# Stability window of the modified layer in thermal atomic layer etching

A thermal atomic layer etching cycle first converts the surface of a solid into a modified layer and then converts that layer into gases. The layer is a product of the first half-step and a reactant of the second, so lowering its free energy helps the first and hinders the second. We derive the range of layer stability in which both half-steps run forward, and the point in that range with the largest margin.

## Premises and conventions

The model system is gallium nitride, fluorinated by HF and volatilised by ligand exchange with boron trichloride. Its chemistry is assumed to consist of two reactions, modification and removal:

$$\mathrm{GaN(s)+3\,HF(g)\rightarrow GaF_3(s)+NH_3(g)} \tag{1}$$

$$\mathrm{GaF_3(s)+BCl_3(g)\rightarrow GaCl_3(g)+BF_3(g)} \tag{2}$$

The results hold under four premises.

1. Both half-steps take place at the same temperature $T$.
2. The gases are ideal. During each half-step, supply and pumping hold its reactant and product gases at fixed partial pressures. A purge keeps the gases of the two half-steps apart.
3. The substrate has chemical potential $\mu_\mathrm{S}$. The modified layer is a uniform phase of chemical potential $\mu_\mathrm{L}$, which is the same in both half-steps and does not depend on the amount formed. Neither value depends on the gas pressures.
4. The cycle is closed: removal takes away the layer that modification formed and restores the starting surface.

Every reaction free energy $\Delta G$ is products minus reactants, counted per gallium atom and given in eV. A superscript $\circ$ marks a value with each gas at the standard pressure $p^\circ$. Without it, $\Delta G$ refers to the process pressures.

Let $\nu_i$ be the stoichiometric coefficients, positive for products and negative for reactants. When a reaction advances by $d\xi$ gallium atoms, the number of particles of species $i$ changes by $\nu_i\,d\xi$. At constant temperature and pressure,

$$dG=\sum_i\nu_i\mu_i\,d\xi=\Delta G\,d\xi .$$

By the second law, a spontaneous change at constant temperature and pressure lowers $G$. We therefore call a half-step **downhill** when its $\Delta G<0$, and we call $A=-\Delta G$ its **driving force**.

## Step 1: Free energies of the half-steps

Reading the coefficients from reactions (1) and (2) gives

$$\Delta G_\mathrm{mod}=\mu_\mathrm{L}+\mu_\mathrm{NH_3}-\mu_\mathrm{S}-3\mu_\mathrm{HF}, \tag{3}$$

$$\Delta G_\mathrm{rem}=\mu_\mathrm{GaCl_3}+\mu_\mathrm{BF_3}-\mu_\mathrm{L}-\mu_\mathrm{BCl_3}. \tag{4}$$

An ideal gas at partial pressure $p_i$ has $\mu_i=\mu_i^\circ+k_BT\ln(p_i/p^\circ)$, where $k_B$ is the Boltzmann constant. We insert this, collect the solid terms and the $\mu_i^\circ$ into standard free energies, and combine the logarithms:

$$\Delta G_\mathrm{mod}=\Delta G_\mathrm{mod}^\circ+k_BT\ln\frac{p_\mathrm{NH_3}\,(p^\circ)^2}{p_\mathrm{HF}^3}, \tag{5}$$

$$\Delta G_\mathrm{rem}=\Delta G_\mathrm{rem}^\circ+k_BT\ln\frac{p_\mathrm{GaCl_3}\,p_\mathrm{BF_3}}{p_\mathrm{BCl_3}\,p^\circ}. \tag{6}$$

Modification consumes two gas molecules net, while removal releases one. Lowering all partial pressures by a common factor thus raises $\Delta G_\mathrm{mod}$ and lowers $\Delta G_\mathrm{rem}$.

## Step 2: The layer cancels from the cycle

By premise 4, the two reactions advance by the same amount in each cycle. Their sum is

$$\mathrm{GaN+3\,HF+BCl_3\rightarrow GaCl_3+BF_3+NH_3}.$$

The net cycle free energy is the sum of (3) and (4). By premise 3, the terms $+\mu_\mathrm{L}$ and $-\mu_\mathrm{L}$ cancel:

$$\begin{aligned}\Delta G_c&=\Delta G_\mathrm{mod}+\Delta G_\mathrm{rem}\\&=\mu_\mathrm{GaCl_3}+\mu_\mathrm{BF_3}+\mu_\mathrm{NH_3}-\mu_\mathrm{S}-3\mu_\mathrm{HF}-\mu_\mathrm{BCl_3}.\end{aligned} \tag{7}$$

The substrate, the gases, their pressures and the temperature fix $\Delta G_c$. The stability of the layer decides how this total is divided. If $\mu_\mathrm{L}$ changes by $\delta$, with $\delta<0$ meaning a more stable layer, then

$$\Delta G_\mathrm{mod}\rightarrow\Delta G_\mathrm{mod}+\delta,\qquad \Delta G_\mathrm{rem}\rightarrow\Delta G_\mathrm{rem}-\delta. \tag{8}$$

Whatever driving force one half-step gains, the other loses.

## Step 3: The window

Modification is downhill when $\Delta G_\mathrm{mod}<0$. By (7), removal is downhill when $\Delta G_c-\Delta G_\mathrm{mod}<0$, that is, when $\Delta G_\mathrm{mod}>\Delta G_c$. Each of these steps can be read in both directions, so both half-steps are downhill if and only if

$$\boxed{\Delta G_c<\Delta G_\mathrm{mod}<0.} \tag{9}$$

For $\Delta G_c\ge0$ the interval is empty. A negative $\Delta G_c$ is therefore necessary, and we take it to be negative from here on. It is not sufficient, because $\Delta G_\mathrm{mod}$ can lie outside the interval on either side.

To express the window as a condition on the layer, define

$$\mu_\mathrm{hi}=\mu_\mathrm{S}+3\mu_\mathrm{HF}-\mu_\mathrm{NH_3},\qquad \mu_\mathrm{lo}=\mu_\mathrm{GaCl_3}+\mu_\mathrm{BF_3}-\mu_\mathrm{BCl_3}.$$

Equations (3) and (4) become $\Delta G_\mathrm{mod}=\mu_\mathrm{L}-\mu_\mathrm{hi}$ and $\Delta G_\mathrm{rem}=\mu_\mathrm{lo}-\mu_\mathrm{L}$. Condition (9) then reads

$$\mu_\mathrm{lo}<\mu_\mathrm{L}<\mu_\mathrm{hi},\qquad \mu_\mathrm{hi}-\mu_\mathrm{lo}=|\Delta G_c|. \tag{10}$$

Above the upper edge, the layer is too unstable to form from the substrate. Below the lower edge, it is too stable to be volatilised. The modification gases set the upper edge, and the removal gases set the lower one.

## Step 4: The best division of the driving force

The two driving forces are $A_\mathrm{mod}=-\Delta G_\mathrm{mod}$ and $A_\mathrm{rem}=\Delta G_\mathrm{mod}-\Delta G_c$. Define the margin $D$ as the weaker of them:

$$D=\min(A_\mathrm{mod},A_\mathrm{rem}).$$

For any real numbers $a$ and $b$,

$$\min(a,b)=\tfrac12(a+b)-\tfrac12|a-b|.$$

Indeed, for $a\ge b$ the right side reduces to $b$, and for $a<b$ it reduces to $a$. Here the sum and difference are

$$A_\mathrm{mod}+A_\mathrm{rem}=|\Delta G_c|,\qquad A_\mathrm{mod}-A_\mathrm{rem}=\Delta G_c-2\Delta G_\mathrm{mod}.$$

Substitution gives

$$D=\frac{|\Delta G_c|}{2}-\left|\Delta G_\mathrm{mod}-\frac{\Delta G_c}{2}\right|. \tag{11}$$

At fixed $\Delta G_c$ the first term is constant. The subtracted term is non-negative and vanishes at the centre of the window. Hence

$$\boxed{D_\mathrm{max}=\frac{|\Delta G_c|}{2}\quad\text{at}\quad\Delta G_\mathrm{mod}=\Delta G_\mathrm{rem}=\frac{\Delta G_c}{2}.} \tag{12}$$

The margin falls linearly from this peak to zero at both edges, and it is negative outside the window. Equating the two shifted free energies in (8) gives the change in layer stability that reaches the peak:

$$\delta^*=\tfrac12\left(\Delta G_\mathrm{rem}-\Delta G_\mathrm{mod}\right). \tag{13}$$

## Step 5: The margin as a tolerance

Suppose $\mu_\mathrm{L}$ can deviate from its nominal value by any $\delta$ between $-u$ and $+u$. By (8), both half-steps remain downhill when

$$-A_\mathrm{rem}<\delta<A_\mathrm{mod}.$$

This holds over the whole range of deviations if and only if $u<D$. The margin is thus the distance from $\mu_\mathrm{L}$ to the nearer edge of the window. Since $D\le|\Delta G_c|/2$, a process that must tolerate $\pm u$ needs $|\Delta G_c|>2u$.

## Step 6: Centring the window with pressures

For a given layer, the window can be moved instead. Keep the product pressures fixed, multiply $p_\mathrm{HF}$ by a factor $\lambda$, and divide $p_\mathrm{BCl_3}$ by $\lambda^3$. Equations (5) and (6) give

$$\Delta G_\mathrm{mod}\rightarrow\Delta G_\mathrm{mod}-3k_BT\ln\lambda,\qquad \Delta G_\mathrm{rem}\rightarrow\Delta G_\mathrm{rem}+3k_BT\ln\lambda.$$

The sum is unchanged, so the window slides at constant width. The two free energies become equal at

$$\lambda^*=\exp\!\left(\frac{\Delta G_\mathrm{mod}-\Delta G_\mathrm{rem}}{6k_BT}\right), \tag{14}$$

where the free energies are those before the change.

Raising $p_\mathrm{HF}$ alone has a different effect. It lifts $\mu_\mathrm{hi}$ and leaves $\mu_\mathrm{lo}$ in place, so it widens the window and raises the bound (12). If modification is the weaker step, $D$ grows until $A_\mathrm{mod}$ reaches $A_\mathrm{rem}$, which by (5) takes a pressure factor $(\lambda^*)^2$. Beyond that factor, $D$ stays at $A_\mathrm{rem}$.

## Numerical illustration: GaN with HF and BCl₃ at 550 K

At 550 K the thermal energy is $k_BT$ = 0.0474 eV. The standard pressure is $p^\circ$ = 10⁵ Pa. The parameters below are assumed round values, so the results belong to the model and are not data for gallium nitride.

| Assumed parameter | Value |
|---|---|
| $\Delta G_\mathrm{mod}^\circ$ | −1.3 eV |
| $\Delta G_\mathrm{rem}^\circ$ | −0.2 eV |
| HF pressure during modification | 50 Pa |
| BCl₃ pressure during removal | 50 Pa |
| Pressure of each product gas during its half-step | 0.1 Pa |

The pressure term in (5) is 0.426 eV, and that in (6) is -0.949 eV. Adding the standard values gives:

- $\Delta G_\mathrm{mod}$ = -0.874 eV
- $\Delta G_\mathrm{rem}$ = -1.149 eV
- $\Delta G_c$ = -2.023 eV

Condition (9) is met. Removal is the weaker step at standard pressure, but modification is the weaker step at the process pressures. The margin is $D$ = 0.874 eV, against a maximum of 1.012 eV for this $\Delta G_c$.

Step 4 is illustrated by plotting the two driving forces and the margin $D$ against the shift $\delta$ in $\mu_\mathrm{L}$, at 550 K and fixed $\Delta G_c$ = -2.023 eV. Whatever one half-step gains the other loses, so $D$, which follows the lower line, peaks where they cross, at $\delta^*$ = -0.138 eV. The margin is positive only inside the window, between $\delta$ = -1.149 eV, below which removal is uphill, and $\delta$ = 0.874 eV, above which modification is uphill.

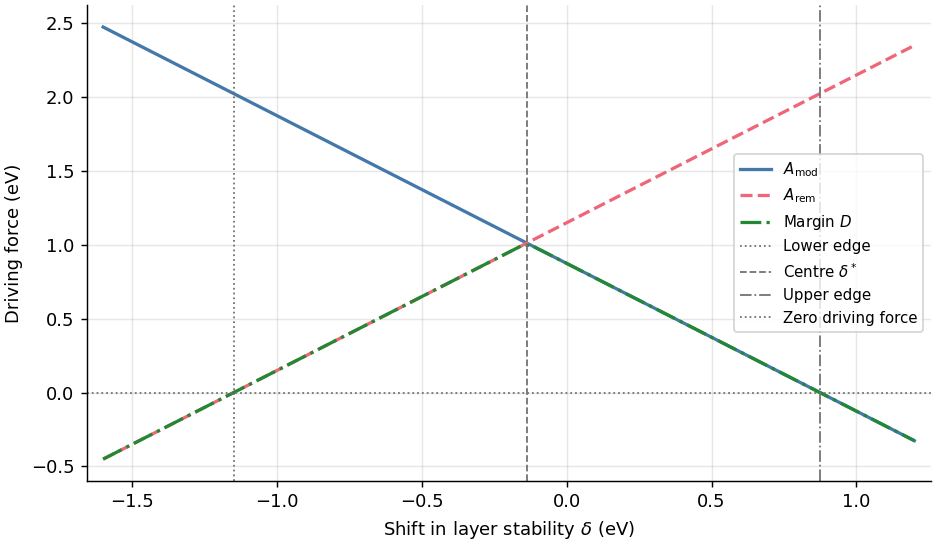

The next table applies (8) and (11) to the nominal layer, to the centred layer of (13), and to two assumed larger shifts. All four rows have the same $\Delta G_c$.

| Layer | $\delta$ (eV) | $\Delta G_\mathrm{mod}$ (eV) | $\Delta G_\mathrm{rem}$ (eV) | $D$ (eV) | Outcome |
|---|---|---|---|---|---|
| Too stable | -1.500 | -2.374 | 0.351 | -0.351 | Removal uphill |
| Centred | -0.138 | -1.012 | -1.012 | 1.012 | Both downhill, equally |
| Nominal | 0 | -0.874 | -1.149 | 0.874 | Both downhill |
| Too unstable | 1.000 | 0.126 | -2.149 | -0.126 | Modification uphill |

For the nominal layer, (14) gives $\lambda^*$ = 2.63. Raising the HF pressure to 132 Pa and lowering the BCl₃ pressure to 2.74 Pa centres the window at unchanged $\Delta G_c$, with a driving force of 1.012 eV in each half-step. Raising the HF pressure alone to 347 Pa widens the window to 2.299 eV and gives each half-step 1.149 eV.